# Return-contact error of a two-contact mercury probe

## 1. Statement

A mercury dot of area $A_1$ and a concentric mercury return contact of area $A_2$ touch the top of an n-type layer on an insulating substrate. Both are Schottky contacts. Their depletion capacitances are $C_1$ and $C_2$. If the return contact keeps a constant dc bias and the measured capacitance is read as that of the dot alone, then

$$W_{\rm app}=W\left(1+\frac{C_1}{C_2}\right),\qquad N_{\rm app}=\frac{N(W)}{1+C_1/C_2}.$$

Here $W$ is the true depletion depth under the dot and $N(W)$ the true net donor density at that depth. The apparent depth is too large and the apparent doping too low.

## 2. Premises and conventions

1. **Depletion approximation.** Under each contact the layer is fully depleted down to an abrupt edge and neutral below it. All donors are ionised, and interface charge is fixed.
2. **One dimension.** The field under each contact is normal to the surface. Fringing at the contact edges is left out.
3. **Capacitive ac response.** Contact $j$ has small-signal admittance $G_j+i\omega C_j$. The limit $G_j/(\omega C_j)\to0$ is taken.
4. **No series resistance.** The neutral layer and the leads drop no voltage, dc or ac.
5. **Constant return bias.** The dc voltage across the return contact does not change during the sweep.
6. **Steady state.** The dc currents are steady at each sweep point.

Signs: $V_R>0$ is the reverse bias across the dot, $F>0$ the forward bias across the return contact, and $V$ the applied voltage, positive when it reverse-biases the dot. The elementary charge is $q>0$, and $\varepsilon$ is the permittivity of the layer along the surface normal. The band bendings, written as positive voltages, are

$$\psi_1=\psi_0+V_R,\qquad \psi_2=\psi_0-F,$$

with the same zero-bias value $\psi_0$ at both contacts.

## 3. The dot alone

Let $x$ be the depth below the surface. Poisson's equation with zero field at $x=W$ gives the field magnitude

$$|E(x)|=\frac{q}{\varepsilon}\int_x^W N(x')\,dx'.$$

Integrate over $x$ from 0 to $W$ and exchange the order of integration. Each $x'$ is then counted over a length $x'$:

$$\psi_1=\frac{q}{\varepsilon}\int_0^W x\,N(x)\,dx .$$

The depletion charge is $Q_1=qA_1\int_0^W N\,dx$. Move the edge by $dW$:

$$d\psi_1=\frac{q}{\varepsilon}\,W N(W)\,dW,\qquad dQ_1=qA_1N(W)\,dW .$$

The ratio is the small-signal capacitance, for any profile $N(x)$:

$$C_1=\frac{dQ_1}{d\psi_1}=\frac{\varepsilon A_1}{W}.$$

The first differential also gives the doping. Since $\psi_0$ is constant, $d\psi_1=dV_R$, and

$$N(W)=\frac{\varepsilon}{qW}\frac{dV_R}{dW}.$$

Insert $W=\varepsilon A_1/C_1$ and $dW=-(\varepsilon A_1/C_1^2)\,dC_1$:

$$N(W)=-\frac{C_1^3}{q\varepsilon A_1^2}\left(\frac{dC_1}{dV_R}\right)^{-1}.$$

The minus sign makes $N$ positive, because $C_1$ falls as reverse bias grows.

The same argument under the return contact gives $C_2=\varepsilon A_2/W_2$, where $W_2$ is its depletion depth.

## 4. How the dc voltage divides

Kirchhoff's voltage law with premise 4 reads

$$V=V_R+F .$$

Premise 5 sets $dF=0$. Hence

$$dV=dV_R,\qquad dW_2=0,\qquad dC_2=0 .$$

The whole dc increment falls across the dot.

**A model that yields premise 5.** Let both contacts obey the ideal diode law with the same saturation current density $J_s$, and let the substrate carry no current. The reverse current of the dot then equals the forward current of the return contact:

$$A_1J_s\left(1-e^{-qV_R/k_BT}\right)=A_2J_s\left(e^{qF/k_BT}-1\right).$$

With $r=A_1/A_2$ and $y=qV_R/k_BT$,

$$F=\frac{k_BT}{q}\ln\left[1+r\left(1-e^{-y}\right)\right],\qquad \frac{dF}{dV_R}=\frac{r e^{-y}}{1+r(1-e^{-y})}.$$

The derivative tends to zero for $y\to\infty$. The dot current saturates, and $F$ settles at

$$F_\infty=\frac{k_BT}{q}\ln(1+r).$$

## 5. How the ac voltage divides

A small ac voltage is added to $V$. The same ac current crosses both contacts, so their impedances add:

$$Y=\frac{(G_1+i\omega C_1)(G_2+i\omega C_2)}{G_1+G_2+i\omega(C_1+C_2)}\;\longrightarrow\; i\omega\,\frac{C_1C_2}{C_1+C_2}.$$

The measured capacitance $C_m$ therefore obeys

$$\frac1{C_m}=\frac1{C_1}+\frac1{C_2},\qquad \frac{C_1}{C_m}=1+\frac{C_1}{C_2}.$$

Constant dc bias does not mean zero ac voltage. The ac amplitudes across dot and return contact stand in the ratio $C_2/C_1$, so the ac signal moves both depletion edges. The slow sweep moves the edge under the dot and leaves the mean edge under the return contact in place.

## 6. Apparent depth

The one-contact reading uses $C_m$ in place of $C_1$ and keeps the area $A_1$:

$$W_{\rm app}=\frac{\varepsilon A_1}{C_m}=\frac{\varepsilon A_1}{C_1}\,\frac{C_1}{C_m}=W\left(1+\frac{C_1}{C_2}\right).$$

With the capacitances written out,

$$W_{\rm app}=W+\delta,\qquad \delta=\frac{\varepsilon A_1}{C_2}=\frac{A_1}{A_2}\,W_2 .$$

The depth error $\delta$ is the same at every point of the sweep, because $C_2$ is constant.

## 7. Apparent doping

The one-contact reading also uses $C_m$ and the applied voltage in the profile formula:

$$N_{\rm app}=-\frac{C_m^3}{q\varepsilon A_1^2}\left(\frac{dC_m}{dV}\right)^{-1}.$$

Differentiate $1/C_m=1/C_1+1/C_2$ at constant $C_2$:

$$\frac{1}{C_m^2}\frac{dC_m}{dV}=\frac1{C_1^2}\frac{dC_1}{dV}
\quad\Rightarrow\quad
\frac{dC_m}{dV}=\frac{C_m^2}{C_1^2}\,\frac{dC_1}{dV_R}.$$

The last step used $dV=dV_R$. Insert this:

$$N_{\rm app}=-\frac{C_m\,C_1^2}{q\varepsilon A_1^2}\left(\frac{dC_1}{dV_R}\right)^{-1}
=\frac{C_m}{C_1}\,N(W)=\frac{N(W)}{1+C_1/C_2}.$$

The cube of $C_m$ contributes three factors $C_m/C_1$, and the derivative removes two of them. One factor remains.

Multiplying the two results gives an invariant:

$$N_{\rm app}W_{\rm app}=N(W)\,W .$$

## 8. What a changing return bias would do

Drop premise 5 and let $s=dF/dV_R$. Let $N_2$ be the doping at the depletion edge under the return contact. Then

$$dV=(1+s)\,dV_R,\qquad dW=\frac{\varepsilon\,dV_R}{qWN},\qquad dW_2=-\frac{\varepsilon s\,dV_R}{qW_2N_2}.$$

The profile formula is equivalent to $N_{\rm app}=(\varepsilon/qW_{\rm app})\,dV/dW_{\rm app}$, by the substitution of section 3. With $W_{\rm app}=W+rW_2$,

$$N_{\rm app}=\frac{1+s}{W_{\rm app}}\left[\frac1{WN}-\frac{r s}{W_2N_2}\right]^{-1},$$

provided the bracket is nonzero. For $s=0$ this is $WN/W_{\rm app}$, the result of section 7. The depth relation holds at each bias for any $s$, with the value of $C_2$ at that bias. The doping relation needs $s=0$ in this derivation.

## 9. Uniform layer

Let $N$ be constant, with $s=0$. The apparent profile, plotted against apparent depth, is

$$N_{\rm app}(W_{\rm app})=N\,\frac{W}{W+\delta}=N\left(1-\frac{\delta}{W_{\rm app}}\right).$$

A flat profile appears to rise with depth towards $N$.

The same error shows in a plot of $1/C_m^2$ against voltage. Integration of section 3 gives $\psi_1=qNW^2/2\varepsilon$, so

$$\frac1{C_1^2}=\alpha\psi_1,\qquad \alpha=\frac{2}{q\varepsilon A_1^2N}.$$

Squaring the series relation gives

$$\frac1{C_m^2}=\alpha\psi_1+\frac{2\sqrt{\alpha\psi_1}}{C_2}+\frac1{C_2^2},\qquad
\frac{d}{dV}\frac1{C_m^2}=\alpha\left(1+\frac{C_1}{C_2}\right).$$

The slope is too large by the factor $1+C_1/C_2$. Doping read from the inverse slope is too low by the same factor, in agreement with section 7. The middle term bends the plot downwards.

For equal doping under both contacts,

$$\frac{C_1}{C_2}=\frac{A_1}{A_2}\frac{W_2}{W}=\frac{A_1}{A_2}\sqrt{\frac{\psi_2}{\psi_1}} .$$

At fixed $\psi_2$, a larger return area or a larger reverse bias on the dot lowers the relative depth error $C_1/C_2$.

## 10. Correction

If $C_2$ is known, the series relation gives

$$C_1=\frac{C_mC_2}{C_2-C_m},\qquad 1+\frac{C_1}{C_2}=\frac{C_2}{C_2-C_m}.$$

Therefore

$$W=W_{\rm app}\left(1-\frac{C_m}{C_2}\right),\qquad N=\frac{N_{\rm app}}{1-C_m/C_2}.$$

Both corrections use the measured $C_m$ at the same bias.

## 11. Illustration: GaN on sapphire

**Model.** A GaN layer of thickness 2000 nm lies on sapphire, taken as insulating, with its $c$ axis along the surface normal. The temperature is 300 K. The static dielectric constant along $c$ is 10.4 (compiled value, Ioffe Institute). The uniform net donor density, 10¹⁷ cm$^{-3}$, and the zero-bias band bending, 0.8 V, are assumed. The diode model of section 4 is assumed for the dc currents. The numbers below are results of this model.

**Geometry.** The dot has radius 0.4 mm. The return ring has inner radius 0.6 mm and outer radius 1.2 mm. From $A_1=\pi r_a^2$ and $A_2=\pi(r_c^2-r_b^2)$, the area ratio is $A_1/A_2=$ 0.148.

**Bias.** The dot is under 1 V reverse bias. The return contact sits at $F_\infty=$ 3.57 mV forward bias. The derivative $dF/dV_R$ is 2.05 × 10⁻¹⁸, so $s$ is set to zero.

**Depths and capacitances.** From $W=\sqrt{2\varepsilon\psi_1/qN}$ and $W_2=\sqrt{2\varepsilon\psi_2/qN}$:

| Quantity | Dot | Return contact |
|---|---|---|
| Band bending (V) | 1.80 | 0.796 |
| Depletion depth (nm) | 144 | 95.7 |
| Capacitance (pF) | 322 | 3270 |

Both depletion depths are smaller than the layer thickness, so a neutral layer connects the contacts. The capacitance ratio is $C_1/C_2=$ 0.0985, and the series capacitance is $C_m=$ 293 pF.

**One-contact reading.** The slope $dC_m/dV$ is taken as a central difference over steps of ±1 mV at constant $C_2$. The profile formula then gives:

| Quantity | True in the model | Apparent |
|---|---|---|
| Depth (nm) | 144 | 158 |
| Doping (cm$^{-3}$) | 10¹⁷ | 9.10 × 10¹⁶ |

The depth is too large by 9.85 percent, which is the shift $\delta=$ 14.2 nm. The doping is too low by 8.97 percent. Division of the apparent doping by $1-C_m/C_2=$ 0.910 returns 1.00 × 10¹⁷ cm$^{-3}$, the density put into the model.

How strongly does the size of the return ring distort the profile of a uniform layer? The apparent doping is plotted against apparent depth for three outer radii $r_c$, with $r_a=$ 0.4 mm, $r_b=$ 0.6 mm, $N=$ 10¹⁷ cm$^{-3}$ and $\psi_0=$ 0.8 V held fixed and the return contact at $F_\infty$ for each ring. Every curve rises with depth towards the true doping, and the smallest ring gives the largest error.

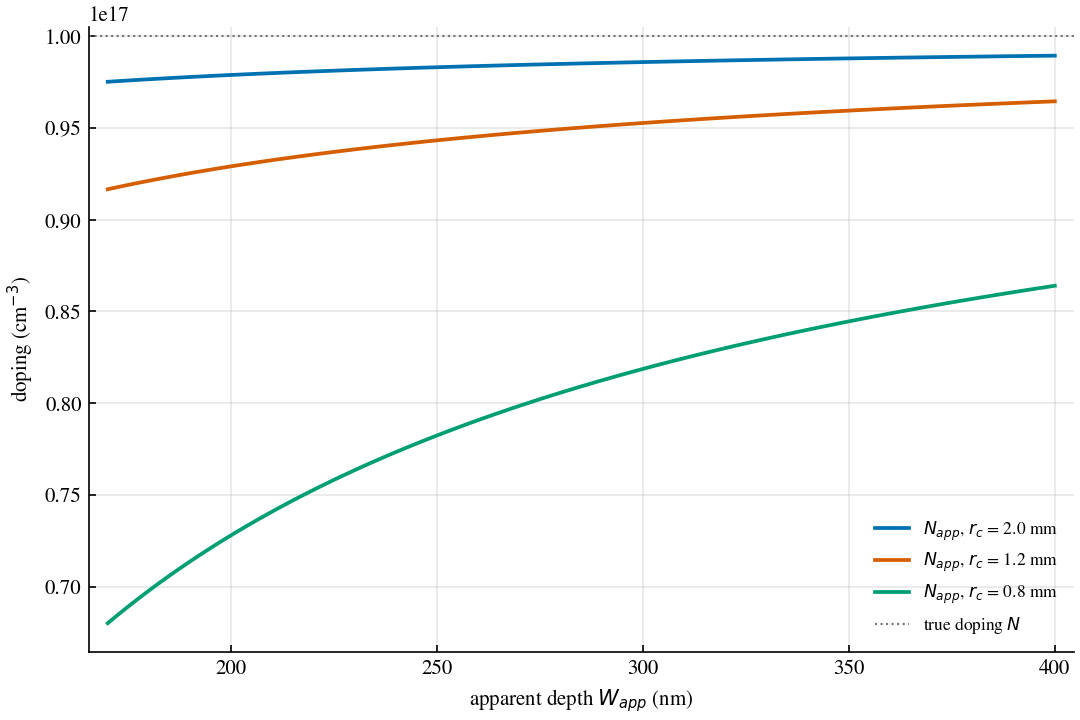

